# Optimal absorber fraction in a periodic X-ray multilayer

**Conventions and premises.** Fields vary as $e^{-i\omega t}$, and the refractive index is $n=1-\delta+i\beta$ with $\beta>0$ for absorption. The vacuum wavelength is $\lambda$, and $k=2\pi/\lambda$. The light is s-polarised and arrives at angle $\theta$ from the surface normal; $z$ points into the stack. Each period $d$ holds an absorber layer (a) of thickness $Gd$ and a spacer layer (s) of thickness $(1-G)d$, with $0<G<1$ and $\beta_a>\beta_s>0$. Interfaces are sharp.

The optical contrast is weak: $\delta,\beta\ll1$, so squares of these quantities are dropped in the permittivity,
$$\varepsilon=n^2\simeq1-2\delta+2i\beta .$$
Reflection from the step in mean index at the surface is also dropped. The abbreviations are $\Delta\delta=\delta_a-\delta_s$, $\Delta\beta=\beta_a-\beta_s$, $\bar\delta=\delta_s+G\Delta\delta$ and $\bar\beta=\beta_s+G\Delta\beta$.

## Problem 1: The grating inside the stack

Put $z=0$ at the centre of an absorber layer. Find the mean permittivity $\bar\varepsilon$ and the coefficients $\varepsilon_{\pm1}$ in $\varepsilon(z)=\sum_m\varepsilon_m e^{2\pi imz/d}$. Show that the absorptive part of the grating is weaker than the mean absorption.

### Solution

The mean is the thickness-weighted average,
$$\bar\varepsilon=1-2\bar\delta+2i\bar\beta .$$

For $m=\pm1$ the constant background $\varepsilon_s$ integrates to zero over a period. The excess $\varepsilon_a-\varepsilon_s$ in the absorber remains. Its profile is even, so the sine part vanishes and both coefficients are equal:
$$u\equiv\varepsilon_{\pm1}=\frac{\varepsilon_a-\varepsilon_s}{d}\int_{-Gd/2}^{Gd/2}\cos\frac{2\pi z}{d}\,dz=(\varepsilon_a-\varepsilon_s)\frac{\sin\pi G}{\pi}.$$

With $u=u_r+iu_i$,
$$u_r=-\frac{2\Delta\delta\sin\pi G}{\pi},\qquad u_i=\frac{2\Delta\beta\sin\pi G}{\pi}. \tag{1}$$

Let $M=\operatorname{Im}\bar\varepsilon=2\bar\beta$. Since $0<\sin\pi G<\pi G$ for $0<G<1$,
$$0<u_i<2G\Delta\beta<2\beta_s+2G\Delta\beta=M. \tag{2}$$

## Problem 2: Two coupled waves

Near the first-order Bragg condition, write the field as $E=A(z)e^{iqz}+B(z)e^{-iqz}$ with $q=\pi/d$. Take $A$ and $B$ to vary slowly, so that $A''$ and $B''$ may be dropped, and keep the terms in $e^{\pm iqz}$. Derive the equations for $A$ and $B$.

### Solution

For s polarisation the wave equation is
$$E''+k^2\left[\varepsilon(z)-\sin^2\theta\right]E=0 .$$

The second derivative of $Ae^{iqz}$ is $(A''+2iqA'-q^2A)e^{iqz}$. The corresponding expression for $B$ has $q$ replaced by $-q$. The component $ue^{2iqz}$ of the permittivity turns $Be^{-iqz}$ into a term in $e^{iqz}$, and $ue^{-2iqz}$ does the reverse. Collecting the terms in $e^{iqz}$ gives
$$2iqA'+\left[k^2(\bar\varepsilon-\sin^2\theta)-q^2\right]A+k^2uB=0,$$
and the terms in $e^{-iqz}$ give the same equation with $A$ and $B$ exchanged and $q\to-q$ in the derivative term. Define
$$D=X+iM,\qquad X=\cos^2\theta-2\bar\delta-\frac{q^2}{k^2},\qquad \sigma=\frac{k^2}{2q}. \tag{3}$$

Then
$$A'=i\sigma(DA+uB),\qquad B'=-i\sigma(uA+DB). \tag{4}$$

The real number $X$ measures detuning and is set by the period. If the surface does not cut an absorber layer at its centre, the two coupling terms acquire opposite phase factors $e^{i\chi}$ and $e^{-i\chi}$. The substitution $B\to e^{-i\chi}B$ restores (4), so the modulus of the reflection amplitude is unchanged.

## Problem 3: Reflection from many periods

Let the number of periods go to infinity. Find the equation for the reflection amplitude $r=B/A$ at the surface, and decide which root applies.

### Solution

In an infinitely deep stack the field is the solution of (4) that decays with depth. For such an exponential mode $B/A$ is constant. Setting the derivative to zero,
$$0=\left(\frac BA\right)'=-i\sigma\left(u+2Dr+ur^2\right),$$
so that
$$\frac Du=-\frac12\left(r+\frac1r\right). \tag{5}$$

The two roots have product 1. To select one, compute the change of the net flux from (4):
$$\frac{d}{dz}\left(|A|^2-|B|^2\right)=-2\sigma\left[M\left(|A|^2+|B|^2\right)+2u_i\operatorname{Re}(A^*B)\right].$$

Because $2|\operatorname{Re}(A^*B)|\le|A|^2+|B|^2$ and $u_i<M$ by (2), the right-hand side is negative for every nonzero field. This has two consequences.

- No mode can have constant modulus, since its flux would then be constant. The exponents of the two modes are opposite, so one mode decays.
- The flux of the decaying mode falls to zero at infinite depth, so it is positive at the surface. Hence $|r|<1$.

The reflectance is therefore $|r|^2$ for the root of (5) inside the unit circle.

## Problem 4: The best period at fixed fraction

Keep $\lambda$, $\theta$ and $G$ fixed and vary $d$. Show that the largest reflectance is
$$R_{\max}=e^{-2L_0},\qquad \sinh^2L_0=\frac{M^2-u_i^2}{|u|^2}, \tag{6}$$
and find the period at which it occurs.

### Solution

Write $r=-e^{-L+i\eta}$ with $L>0$ and real $\eta$. Equation (5) becomes
$$\frac Du=\cosh(L-i\eta)=\cosh L\cos\eta-i\sinh L\sin\eta .$$

Multiply by $u$ and take the imaginary part. The period drops out of it, because $\operatorname{Im}D=M$:
$$M=u_i\cosh L\cos\eta-u_r\sinh L\sin\eta .$$

By the Cauchy–Schwarz inequality,
$$M^2\le u_i^2\cosh^2L+u_r^2\sinh^2L=|u|^2\sinh^2L+u_i^2 .$$

Thus $\sinh^2L\ge(M^2-u_i^2)/|u|^2$, which is positive by (2). Since $R=e^{-2L}$, the smallest $L$ gives the largest reflectance, and this is (6). Equality requires
$$\cos\eta=\frac{u_i\cosh L_0}{M},\qquad \sin\eta=-\frac{u_r\sinh L_0}{M}.$$

The real part of $D$ then fixes the detuning:
$$X_0=u_r\cosh L_0\cos\eta+u_i\sinh L_0\sin\eta=\frac{u_ru_i}{M}. \tag{7}$$

From (3) with $q=\pi/d$ and $k=2\pi/\lambda$, the best period is
$$d=\frac{\lambda}{2\sqrt{\cos^2\theta-2\bar\delta-X_0}}. \tag{8}$$

By (2), $|X_0|\le|u_r|$. Near normal incidence and at weak contrast the radicand is therefore positive, and the bound is attainable.

## Problem 5: The best absorber fraction

Let the period follow (8) as $G$ changes. Derive the condition on $G$ for the largest reflectance, and express the reflectance at that fraction.

### Solution

Insert (1) and $M=2\bar\beta$ into (6):
$$\sinh^2L_0=\frac{1}{\Delta\delta^2+\Delta\beta^2}\left[\frac{\pi^2\bar\beta^2}{\sin^2\pi G}-\Delta\beta^2\right]. \tag{9}$$

The fraction enters through $\bar\beta/\sin\pi G$ alone. With
$$b=\frac{\beta_s}{\beta_a-\beta_s},\qquad \bar\beta=\Delta\beta\,(G+b),$$
the task is to maximise $\sin(\pi G)/(G+b)$. Its derivative is
$$\frac{d}{dG}\frac{\sin\pi G}{G+b}=\frac{\pi(G+b)\cos\pi G-\sin\pi G}{(G+b)^2}.$$

At $G=1/2$ the numerator is $-1$, so a stationary point has $\cos\pi G\ne0$. Division by the cosine gives
$$\boxed{\tan\pi G=\pi\left[G+\frac{\beta_s}{\beta_a-\beta_s}\right]} \tag{10}$$

The real contrast $\Delta\delta$ has cancelled from the condition. It remains in the reflectance. By (10), $\pi\bar\beta=\Delta\beta\tan\pi G$, so (9) reduces to
$$\sinh L_0=\frac{\Delta\beta\,\tan\pi G}{\sqrt{\Delta\delta^2+\Delta\beta^2}},\qquad R_{\max}=e^{-2L_0}. \tag{11}$$

## Problem 6: One root, its limit and its sensitivity

(a) Show that (10) has one root in $0<G<1$ and that it is the maximum. (b) Find the root for $b\to0$. (c) Find how $G$ responds to a small relative change of $\beta_s$.

### Solution

**(a)** Let $g(G)=\tan\pi G-\pi(G+b)$. On $0<G<1/2$,
$$g'(G)=\pi\tan^2\pi G>0,$$
while $g$ rises from $-\pi b<0$ to $+\infty$. There is one root. On $1/2<G<1$ the tangent is negative and $\pi(G+b)$ is positive, so there is none. The function $\sin(\pi G)/(G+b)$ is positive inside the interval and zero at both ends, so its single stationary point is the maximum. The best absorber layer is therefore thinner than half a period.

**(b)** As $b\to0$ the root goes to zero. There $\tan\pi G-\pi G\to(\pi G)^3/3$, and (10) gives
$$G\to\left(\frac{3b}{\pi^2}\right)^{1/3}. \tag{12}$$

The table compares (10) with (12) for chosen absorption ratios.

| $\beta_s/\beta_a$ | $b$ | $G$ from (10) | $G$ from (12) |
|---|---|---|---|
| 0.001 | 0.00100 | 0.0669 | 0.0673 |
| 0.01 | 0.0101 | 0.141 | 0.145 |
| 0.1 | 0.111 | 0.284 | 0.323 |

**(c)** Differentiating (10) with respect to $b$ gives
$$\left(1+\tan^2\pi G\right)\frac{dG}{db}=1+\frac{dG}{db},\qquad \frac{dG}{db}=\cot^2\pi G .$$

Since $\partial b/\partial\beta_s=\beta_a/(\beta_a-\beta_s)^2$,
$$S\equiv\beta_s\frac{\partial G}{\partial\beta_s}=\frac{\beta_a\beta_s}{(\beta_a-\beta_s)^2}\cot^2\pi G. \tag{13}$$

Scaling $\beta_a$ and $\beta_s$ by a common factor leaves $b$ and $G$ unchanged. A small relative change of $\beta_a$ therefore has the opposite effect, with coefficient $-S$.

## Problem 7: A finite number of periods

A stack designed by (8) and (10) has $N$ periods, and no wave returns from below it. Find its reflectance $R_N$ and show that it rises towards $R_{\max}$.

### Solution

Equations (4) have the matrix form
$$\frac{d}{dz}\begin{pmatrix}A\\B\end{pmatrix}=i\sigma P\begin{pmatrix}A\\B\end{pmatrix},\qquad P=\begin{pmatrix}D&u\\-u&-D\end{pmatrix},\qquad P^2=(D^2-u^2)\,\mathbf 1 .$$

At the best period, (7) makes $\operatorname{Im}(D^2-u^2)=2(X_0M-u_ru_i)=0$. The real part is
$$X_0^2-M^2-u_r^2+u_i^2=-\gamma^2,\qquad \gamma=\frac{\sqrt{(M^2-u_i^2)(M^2+u_r^2)}}{M}. \tag{14}$$

With $T=\sigma\gamma Nd=2\pi N\gamma d^2/\lambda^2$, the exponential series gives
$$e^{i\sigma NdP}=\cosh T\,\mathbf 1+\frac{i\sinh T}{\gamma}P .$$

Setting $B=0$ at the bottom of the stack yields
$$r_N=\frac{iu}{\gamma\coth T-iD},\qquad R_N=\frac{|u|^2}{X_0^2+(M+\gamma\coth T)^2}. \tag{15}$$

As $N$ grows, $\coth T$ falls to 1, so $R_N$ increases monotonically. Its limit is the reflectance of the infinitely deep stack at the same period, which is $R_{\max}$.

## Problem 8: A Mo/B₄C mirror at 6.7 nm

Design a model multilayer of the Mo/B₄C kind for $\lambda$ = 6.7 nm, $\theta$ = 5° and $N$ = 300. Mo is layer a and B₄C is layer s. The optical constants are assumed model parameters:

| Layer | assumed $\delta$ | assumed $\beta$ |
|---|---|---|
| a (Mo) | 0.015 | 0.0012 |
| s (B₄C) | 0.001 | 0.0005 |

Find the best absorber fraction, the layer thicknesses and the reflectance. Compare with equal layer thicknesses, and state how the fraction depends on the assumed absorption.

### Solution

**Fraction.** The assumed absorption gives $b$ = 0.714. The root of (10) is

**$G$ = 0.4124.**

Both sides of (10) then equal 3.539.

**Period and layers.** The mean decrement is $\bar\delta$ = 0.00677, and (7) gives $X_0$ = −0.00233. Equation (8) yields:

- period $d$ = 3.382 nm
- Mo thickness $Gd$ = 1.39 nm
- B₄C thickness $(1-G)d$ = 1.99 nm

**Reflectance.** Equation (11) gives $\sinh L_0$ = 0.177 and $R_{\max}$ = 0.7035 for infinitely many periods. For the finite stack, $T$ = 4.03, and (15) gives $R_N$ = 0.7028. This lies below the limit by 0.10 % of $R_{\max}$.

**Equal layers.** For $G=1/2$, with the period readjusted by (8), equation (6) gives 0.6938 for infinitely many periods. Equal layers maximise the grating amplitude $|u|$, because $\sin\pi G=1$ there. The smaller fraction gives up part of this amplitude and lowers the mean absorption, and the ratio $\bar\beta/\sin\pi G$ improves.

**Dependence on the assumed values.** Equation (13) gives $S$ = 0.0977. To first order, a rise of 10 % in the assumed $\beta_s$ moves the best fraction up by 0.0098, and the same relative rise in the assumed $\beta_a$ moves it down by that amount. The assumed $\delta_a$ and $\delta_s$ affect the period and the reflectance but leave $G$ unchanged. The design values are those of the model with the tabulated constants.

The maximum of the reflectance rises and moves to a smaller absorber fraction as the spacer absorbs less. The curves show $R_{\max}$ from (6) and (9) for infinitely many periods, with the period following (8), for the assumed $\beta_s$ = 0.0005 and two smaller values; $\beta_a$ = 0.0012, $\delta_a$ = 0.015 and $\delta_s$ = 0.001 are held fixed. The vertical line marks the root of (10) for the design, where the lowest curve has its maximum.

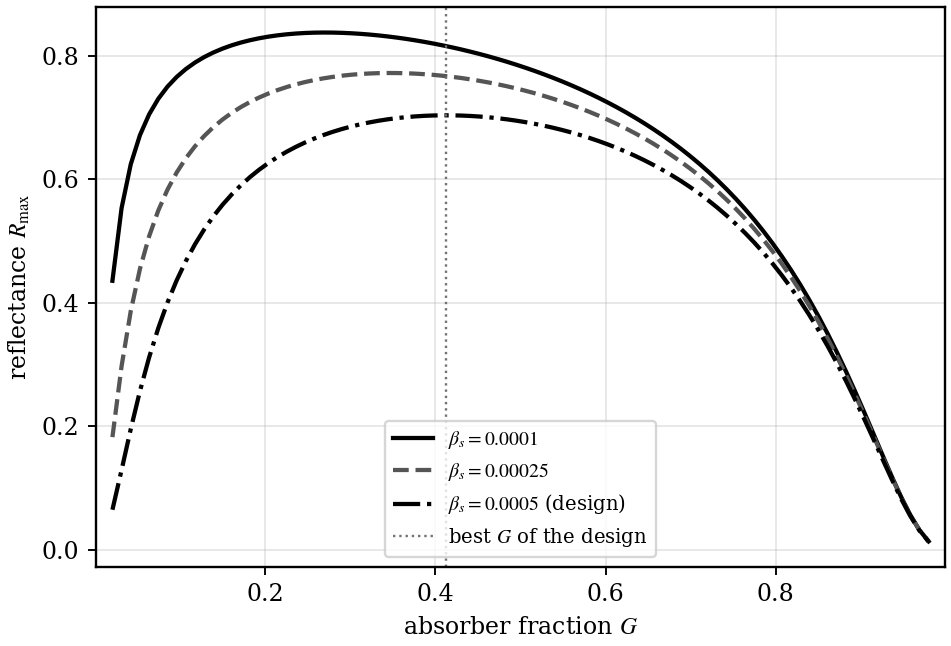

